# Impulsive release and spectator stripping

An exoergic reaction A + BC → AB + C shares its energy between the relative translation of the products and the internal motion of AB. This guide solves a model with two coordinates in closed form, reads two limits of energy disposal from it, and runs it backwards to obtain the Polanyi rules for early and late barriers. At each prompt marked **Predict**, write down an answer before you read on.

## 1. Two coordinates and one angle

We use classical mechanics in the centre-of-mass frame, with no zero-point energy. The atoms lie on a line in the order A, B, C, with masses $m_A$, $m_B$, $m_C$ and total mass $M$. The bond lengths are $r_1=x_B-x_A$ and $r_2=x_C-x_B$.

The exoergicity $Q>0$ is the drop in potential energy from the floor of the reactant valley to the floor of the product valley. The collision energy is $E_T$, and BC starts without vibration. The products leave with translational energy $E_T'$ and internal energy $E_V'$, so that

$$E_T'+E_V'=E_T+Q.$$

On a line, $E_V'$ is the vibrational energy of AB. The distance from A to the centre of mass of BC, and the distance from the centre of mass of AB to C, are

$$S=r_1+\frac{m_C}{m_B+m_C}\,r_2,\qquad S'=r_2+\frac{m_A}{m_A+m_B}\,r_1 .$$

Four reduced masses go with these four distances:

$$\mu_{AB}=\frac{m_Am_B}{m_A+m_B},\quad \mu_{BC}=\frac{m_Bm_C}{m_B+m_C},\quad \mu=\frac{m_A(m_B+m_C)}{M},\quad \mu'=\frac{m_C(m_A+m_B)}{M}.$$

Let $\delta$ denote a displacement from a reference geometry, to be fixed in Section 2. Define mass-weighted coordinates for the reactants and for the products:

$$\xi=\sqrt{\mu}\,\delta S,\quad \eta=\sqrt{\mu_{BC}}\,\delta r_2;\qquad X=\sqrt{\mu'}\,\delta S',\quad y=\sqrt{\mu_{AB}}\,\delta r_1 .$$

In either pair the kinetic energy is that of one particle of unit mass in a plane:

$$T=\tfrac12(\dot\xi^2+\dot\eta^2)=\tfrac12(\dot X^2+\dot y^2).$$

> **Predict.** The two pairs are linearly related and give the same sum of squares. How many parameters does the relation between them need?

It needs one, because a linear map of the plane that preserves lengths is a rotation or a reflection. Substituting $\delta r_2=\delta S'-m_A\,\delta r_1/(m_A+m_B)$ into $\xi$ and $\eta$ gives

$$\xi=X\cos\beta+y\sin\beta,\qquad \eta=X\sin\beta-y\cos\beta, \tag{1}$$

where $0<\beta<\pi/2$ and

$$\cos^2\beta=\frac{m_Am_C}{(m_A+m_B)(m_B+m_C)},\qquad \sin^2\beta=\frac{m_BM}{(m_A+m_B)(m_B+m_C)}. \tag{2}$$

The map (1) is its own inverse:

$$X=\xi\cos\beta+\eta\sin\beta,\qquad y=\xi\sin\beta-\eta\cos\beta. \tag{3}$$

The reactant valley runs along the $\xi$ axis and the product valley along the $X$ axis. By (3) the angle between these axes is $\beta$, called the skew angle.

## 2. The model

The model has one translation, one oscillator and one repulsive ramp. At first A approaches freely while BC rests at its equilibrium length, and the potential energy is zero. When $r_1$ has fallen to a set value, the bonding switches from B–C to A–B. This switching geometry is our reference, so all four coordinates vanish there.

The switch leaves positions and velocities unchanged. The motion after it therefore starts from

$$\dot\xi=-\sqrt{2E_T},\qquad \dot\eta=0 .$$

From then on the potential is

$$V=-Q+\tfrac12\omega^2(y+a)^2+W(\eta). \tag{4}$$

The second term is the new A–B bond, with angular frequency $\omega$ and an initial mass-weighted stretch $a\ge0$. The third is the B–C repulsion, which falls linearly from $R$ to zero as $r_2$ grows by a length $L$:

$$W=R-f\eta\quad\text{for }\eta\le\sqrt{\mu_{BC}}\,L,\qquad W=0\quad\text{beyond},\qquad f=\frac{R}{\sqrt{\mu_{BC}}\,L}.$$

We require the potential energy to be continuous at the switch, which fixes the stretch:

$$\tfrac12\omega^2a^2=Q-R,\qquad 0\le R\le Q .$$

The part $Q-R$ is released as A closes in on B and is called early, or attractive, release. The part $R$ is released as C departs and is called late, or repulsive, release.

## 3. Sudden release

Take $L\to0$ at fixed $R$. The time spent on the ramp then tends to zero. In that time the positions do not change, and the bounded A–B force delivers no impulse.

> **Predict.** Which of the velocities $\dot\xi$ and $\dot\eta$ does the ramp change, and what is its new value?

Since $W$ is a function of $\eta$, its force has no $\xi$ component. Thus $\dot\xi$ keeps its value, and the work $R$ raises $\dot\eta$ from zero to $\sqrt{2R}$. Equation (3) turns these into the product velocities just after the release:

$$\dot X_0=\sqrt{2R}\,\sin\beta-\sqrt{2E_T}\,\cos\beta,\qquad \dot y_0=-\sqrt{2R}\,\cos\beta-\sqrt{2E_T}\,\sin\beta .$$

Beyond the ramp, (4) does not couple $X$ to $y$, and each coordinate keeps its energy. The translation has $\dot X_0^2/2$. The oscillator has $\dot y_0^2/2$ plus its stretch energy $Q-R$. Hence

$$E_T'=\left(\sqrt R\,\sin\beta-\sqrt{E_T}\,\cos\beta\right)^2,\qquad E_V'=Q-R+\left(\sqrt R\,\cos\beta+\sqrt{E_T}\,\sin\beta\right)^2. \tag{5}$$

The cross terms cancel in the sum, which is $E_T+Q$ as required.

These are the final energies provided that the vibrating atom B does not strike the ramp again. With $t$ counted from the release, the free motion is $X=\dot X_0t$ and $y=-a(1-\cos\omega t)+(\dot y_0/\omega)\sin\omega t$. Equation (1) then gives

$$\eta=\dot X_0\,t\sin\beta+a(1-\cos\omega t)\cos\beta-\frac{\dot y_0}{\omega}\sin\omega t\,\cos\beta .$$

The middle term is not negative, and $|\sin\omega t|\le\omega t$. A sufficient condition for no second encounter is therefore

$$\dot X_0\sin\beta>|\dot y_0|\cos\beta. \tag{6}$$

> **Predict.** Let the collision be slow, $E_T\to0$, and let all the release be repulsive, $R=Q$. The push acts along the line on which the products separate. Does all of it become translation?

It does not, because the push acts on B and not on the centre of mass of AB. Atom B recoils into A and compresses the new bond. Equation (5) gives the **impulsive limit**:

$$\frac{E_T'}{R}=\sin^2\beta,\qquad \frac{E_V'}{R}=\cos^2\beta. \tag{7}$$

The two shares are the squared projections of the $\eta$ direction on the $X$ and $y$ axes. For a slow collision with $R>0$, condition (6) reduces to $\cos^2\beta<1/2$. Under that condition a mixture of early and late release gives

$$\frac{E_V'}{Q}=1-\frac RQ\,\sin^2\beta. \tag{8}$$

Moving the release from early to late thus moves product energy from vibration to translation, at a rate set by $\sin^2\beta$.

## 4. Spectator stripping

> **Predict.** Now remove the repulsion, $R=0$, and keep $E_T$ finite. Does $E_T'$ depend on $Q$?

It does not. With $W=0$ no force acts on C, which keeps its velocity and is called a spectator. In the centre-of-mass frame AB has the opposite momentum to C, so the product translation is fixed before any of $Q$ is released. Equation (5) gives the **stripping limit**:

$$E_T'=E_T\cos^2\beta,\qquad E_V'=Q+E_T\sin^2\beta. \tag{9}$$

The whole exoergicity goes into AB, together with the fraction $\sin^2\beta$ of the collision energy.

Here $\dot X_0$ is negative, so on a line AB would have to pass through C. Stripping therefore needs a path off the line, on which the two pass beside each other.

To describe it, let all positions be vectors, and let the two potential terms depend on the bond lengths. Equations (1) and (3) are linear and hold for each Cartesian component. Let $\mathbf e$ be the unit vector along the velocity of A relative to BC, and $\mathbf n$ the unit vector from B to C. For BC initially without vibration or rotation, a sudden release gives

$$\dot{\mathbf X}_0=\sqrt{2R}\,\sin\beta\;\mathbf n-\sqrt{2E_T}\,\cos\beta\;\mathbf e .$$

If $\theta$ is the angle between $\mathbf e$ and $\mathbf n$ and there is no second encounter, then

$$E_T'=R\sin^2\beta+E_T\cos^2\beta-2\sqrt{RE_T}\,\sin\beta\cos\beta\cos\theta .$$

Setting $\theta=0$ recovers (5). Setting $R=0$ recovers (9) for every $\theta$, with $E_V'$ now counting both vibration and rotation. In that limit AB moves relative to C along $+\mathbf e$, forward in the direction of the incoming atom.

## 5. Numbers for a light attacking atom

For a homonuclear molecule, $m_B=m_C$, equation (2) becomes

$$\cos^2\beta=\frac{m_A}{2(m_A+m_B)} .$$

We compare three sets of masses: H + Cl₂, a hydrogen atom meeting the process gas chlorine; H + I₂; and three equal masses. The given atomic masses are 1.008 amu for H, 35.45 amu for Cl and 126.9 amu for I. For all three sets we assume the same exoergicity, $Q$ = 2 eV, so that the comparison isolates the effect of mass. The energies below belong to the model and not to the real reactions. The stripping rows use a collision energy of 0.1 eV.

> **Predict.** In which of the two limits does a light A leave the new bond with little vibration?

| Quantity | H + Cl₂ | H + I₂ | Equal masses |
|---|---|---|---|
| $\cos^2\beta$ | 0.0138 | 0.00394 | 1/4 |
| $\beta$ (degrees) | 83.2 | 86.4 | 60.0 |
| Impulsive, $R=Q$: $E_T'$ (eV) | 1.972 | 1.992 | 1.500 |
| Impulsive, $R=Q$: $E_V'$ (eV) | 0.0276 | 0.00788 | 0.500 |
| Stripping: $E_T'$ (eV) | 0.00138 | 3.94 × 10⁻⁴ | 0.0250 |
| Stripping: $E_V'$ (eV) | 2.099 | 2.100 | 2.075 |

It does so in the impulsive limit. With a light A the skew angle is close to a right angle, and the push along $\eta$ points almost along the product valley. The same repulsion gives equal masses 18.1 times the vibrational energy that it gives H + Cl₂, and 63.4 times what it gives H + I₂. This loss of vibration for a light attacking atom, at fixed energy release, is called the light-atom anomaly.

In the stripping limit the same small $\cos^2\beta$ multiplies the translation, and nearly all the energy stays in AB. The masses therefore do not decide the disposal by themselves: the place of the release is needed as well.

> **Predict.** Give the collinear H + Cl₂ model with $R=Q$ the collision energy of 0.1 eV. Is $E_V'$ the sum of $R\cos^2\beta$ and $E_T\sin^2\beta$?

It is larger, because the two contributions add as velocities and both compress the bond. Expanding (5) gives

$$E_V'=R\cos^2\beta+E_T\sin^2\beta+2\sqrt{RE_T}\,\sin\beta\cos\beta .$$

The three terms are 0.0276 eV, 0.0986 eV and 0.104 eV, so the cross term exceeds the impulsive term. In total $E_V'$ = 0.231 eV and $E_T'$ = 1.87 eV, and condition (6) is met.

## 6. A ramp of finite length

Keep $R=Q$, so that $a=0$, and take $E_T\to0$ and $\cos^2\beta<1/2$, but let $L$ be finite.

> **Predict.** If the same energy is released more slowly, does the vibrational share rise above $\cos^2\beta$ or fall below it?

On the ramp, (1) and (4) give two uncoupled equations:

$$\ddot X=f\sin\beta,\qquad \ddot y+\omega^2y=-f\cos\beta .$$

Starting from rest at the origin, their solutions are

$$X=\tfrac12ft^2\sin\beta,\qquad y=-\frac{f\cos\beta}{\omega^2}\,(1-\cos\omega t).$$

The ramp ends at the time $\tau$ for which $f\eta=R$. With $z=\omega\tau$ this condition reads

$$z^2\sin^2\beta+2(1-\cos z)\cos^2\beta=z_0^2,\qquad z_0=\omega L\sqrt{\frac{2\mu_{BC}}{R}} . \tag{10}$$

The left side has derivative $2z\sin^2\beta+2\sin z\cos^2\beta$, which is positive for $z>0$ because $\sin^2\beta>\cos^2\beta$. The root is therefore unique. At that time the two energies are

$$E_T'=\tfrac12f^2\tau^2\sin^2\beta,\qquad E_V'=\tfrac12f^2\tau^2\,\sigma\cos^2\beta,\qquad \sigma=\left[\frac{\sin(z/2)}{z/2}\right]^2 .$$

Afterwards $\dot X=f\tau\sin\beta$ and $|\dot y|\le f\tau\cos\beta$. Hence $\dot\eta\ge f\tau(\sin^2\beta-\cos^2\beta)>0$, and the trajectory does not return to the ramp. The two energies add up to $R$, so

$$\frac{E_V'}{R}=\frac{\sigma\cos^2\beta}{\sin^2\beta+\sigma\cos^2\beta}. \tag{11}$$

This share increases with $\sigma$, and $\sigma\le1$. It therefore falls below $\cos^2\beta$ for a finite ramp and reaches that value as $z_0\to0$. The word "sudden" now has a quantitative meaning: $\omega\tau\ll1$.

For the H + Cl₂ masses, assume $\omega$ = 5 × 10¹⁴ s⁻¹ and the four ramp lengths in the table. Solving (10) and inserting the root in (11) gives:

| Assumed $L$ (Å) | $z=\omega\tau$ | $\sigma$ | $E_V'/R$ (%) |
|---|---|---|---|
| 0.01 | 0.214 | 0.996 | 1.38 |
| 0.05 | 1.07 | 0.908 | 1.26 |
| 0.1 | 2.15 | 0.670 | 0.930 |
| 0.4 | 8.63 | 0.0457 | 0.0640 |

The sudden value is 1.38 %. The shortest ramp reproduces it to better than one part in a hundred, while the longest gives less than a tenth of it. A finite release time thus lowers the vibrational share still further.

How short must the ramp be for the release to count as sudden? The plot shows the share (11) against $L$ for the H + Cl₂ masses, with $R=Q$ = 2 eV and $\omega$ = 5 × 10¹⁴ s⁻¹: it stays near $\cos^2\beta$ up to about $\omega\tau=1$, or $L$ = 0.047 Å. It then falls to zero at $L$ = 0.29 Å, where the push lasts exactly one vibrational period, and recovers only slightly beyond.

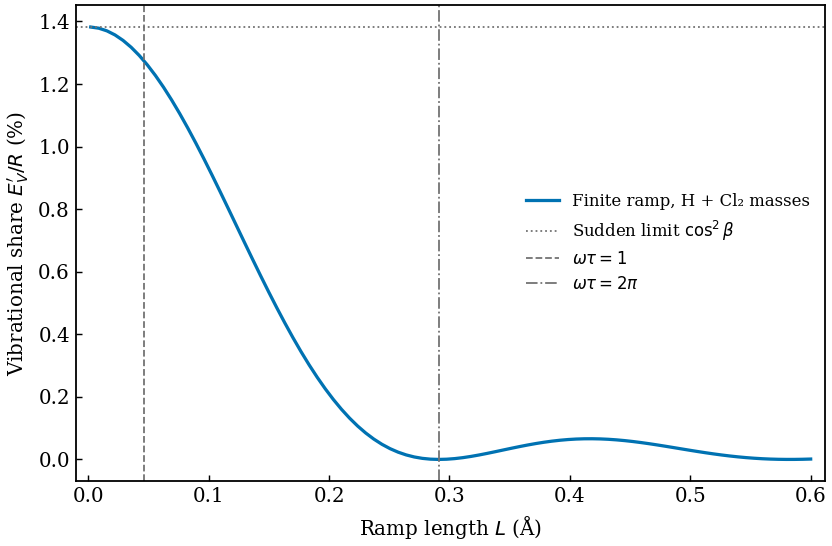

## 7. Comparison with the general statements

> **Predict.** Do the limits (7) and (9) depend on the harmonic bond or on the linear ramp?

They depend on neither, as a count of momenta shows. Suppose the three atoms are at rest, with the A–B bond at its minimum, and a sudden impulse gives B the momentum $-J$ and C the momentum $+J$, while A receives none. The energy released is $J^2/2\mu_{BC}$. The fragments AB and C carry opposite momenta of size $J$, so their translational energy is $J^2/2\mu'$. The ratio is

$$\frac{E_T'}{R}=\frac{\mu_{BC}}{\mu'}=\sin^2\beta .$$

Inside AB the relative speed is $J/m_B$, which carries the share $\mu_{AB}\mu_{BC}/m_B^2=\cos^2\beta$. The impulsive limit therefore holds for any potentials, provided that the release is sudden, starts from rest with the A–B bond at its minimum, and is the last force between AB and C.

Next suppose that A meets a nonvibrating, nonrotating BC at relative speed $v$, and that C receives no net impulse. Atom C then keeps a momentum of size $p=m_Am_Cv/M$. Since $E_T=\mu v^2/2$,

$$\frac{E_T'}{E_T}=\frac{p^2}{\mu\mu'v^2}=\cos^2\beta .$$

Energy conservation assigns the rest to AB. The stripping limit therefore holds for any A–B potential that can bind the internal energy $Q+E_T\sin^2\beta$.

The bound of Section 6 also extends to other repulsions. Let a harmonic AB start at rest at its minimum, and let the collinear repulsion have any time course $f(t)\ge0$ with a finite, nonzero integral. The combination $Z=\dot y+i\omega y$ obeys $\dot Z=i\omega Z-f\cos\beta$, and the vibrational energy is $|Z|^2/2$. Integrating from rest gives (11) again, with

$$\sigma=\frac{\left|\int f(t)\,e^{-i\omega t}\,dt\right|^2}{\left(\int f(t)\,dt\right)^2}\le1. \tag{12}$$

The inequality holds because the modulus of an integral cannot exceed the integral of the modulus. Under these premises $\cos^2\beta$ is the largest vibrational share that a repulsion can deliver.

## 8. Running the model backwards

The forces depend on positions and not on velocities, so reversing all velocities retraces a trajectory. The reverse reaction C + AB → BC + A must climb the height $Q$ to reach the switching geometry, and this climb is its barrier. Call its initial translational and internal energies $E_t$ and $E_v$.

> **Predict.** Take the sudden model with $R=Q$. Where does the reverse reaction meet its barrier, and which form of energy lifts it over?

The late downhill step has become an **early barrier**: C meets it on approach, with no stretch of A–B required. The step is climbed when $\dot\eta^2/2\ge R$ on arrival. By (1), $\dot\eta=\dot X\sin\beta-\dot y\cos\beta$, where $|\dot X|=\sqrt{2E_t}$ and $|\dot y|\le\sqrt{2E_v}$. A necessary condition for climbing it in a single encounter is thus

$$\left(\sqrt{E_t}\,\sin\beta+\sqrt{E_v}\,\cos\beta\right)^2\ge Q. \tag{13}$$

Pure translation, with $\dot y=0$, climbs the step when $E_t\ge Q/\sin^2\beta$, while pure vibration needs at least $E_v=Q/\cos^2\beta$. For the H + Cl₂ masses these lower bounds of the model are 2.03 eV and 145 eV. Their ratio is $\tan^2\beta$ = 71.3, in favour of translation.

By the Cauchy–Schwarz inequality the left side of (13) is at most $E_t+E_v$, with equality when $E_t:E_v=\sin^2\beta:\cos^2\beta$. For $\cos^2\beta<1/2$ the cheapest way over the barrier therefore uses the total energy $Q$, divided as in (7). It is the impulsive trajectory reversed, which by (6) has a single encounter.

> **Predict.** Now take $R=0$. How much translational energy can replace a missing part of the internal energy?

No amount can. The early downhill stretch has become a **late barrier**, climbed by extending the A–B bond until its stretch energy equals $Q$. With $W=0$ the translation is uncoupled from that bond, so the condition is

$$E_v\ge Q\qquad\text{for every }E_t .$$

The reversed stripping trajectory has $E_v=Q+E_T\sin^2\beta$ and satisfies it.

Together these results are the Polanyi rules as the model gives them, for $\cos^2\beta<1/2$:

| Forward release | Main product energy in a slow collision | Barrier of the reverse reaction | More effective energy in reverse |
|---|---|---|---|
| Late and sudden, $R=Q$ | Translation, share $\sin^2\beta$ | Early | Translation |
| Early, $R=0$ | Internal, all of $Q$ | Late | Internal |

## 9. Check yourself

**Problem 1.** Replace H by D, of mass 2.014 amu, in the H + Cl₂ model. By what factor does the impulsive vibrational share change?

*Answer.* Equation (2) gives $\cos^2\beta$ = 0.0269, larger by a factor of 1.94. The factor lies below the mass ratio because $m_A$ also appears in the denominator.

**Problem 2.** A slow collision with sudden release leaves a fraction 0.4 of $Q$ in vibration. What part of the release was repulsive?

*Answer.* Equation (8) gives $R/Q=(1-E_V'/Q)/\sin^2\beta$. This is 0.608 for the H + Cl₂ masses and 0.800 for equal masses. The same disposal thus implies different surfaces for different masses.

**Problem 3.** A repulsion decays as $f_0e^{-t/\tau}$ from $t=0$, with $\omega\tau=1$. Find the vibrational share for the H + Cl₂ masses, starting from rest with an unstretched bond.

*Answer.* Equation (12) gives $\sigma=1/(1+\omega^2\tau^2)=1/2$. Equation (11) then gives a share of 0.696 %, below the sudden value of 1.38 %.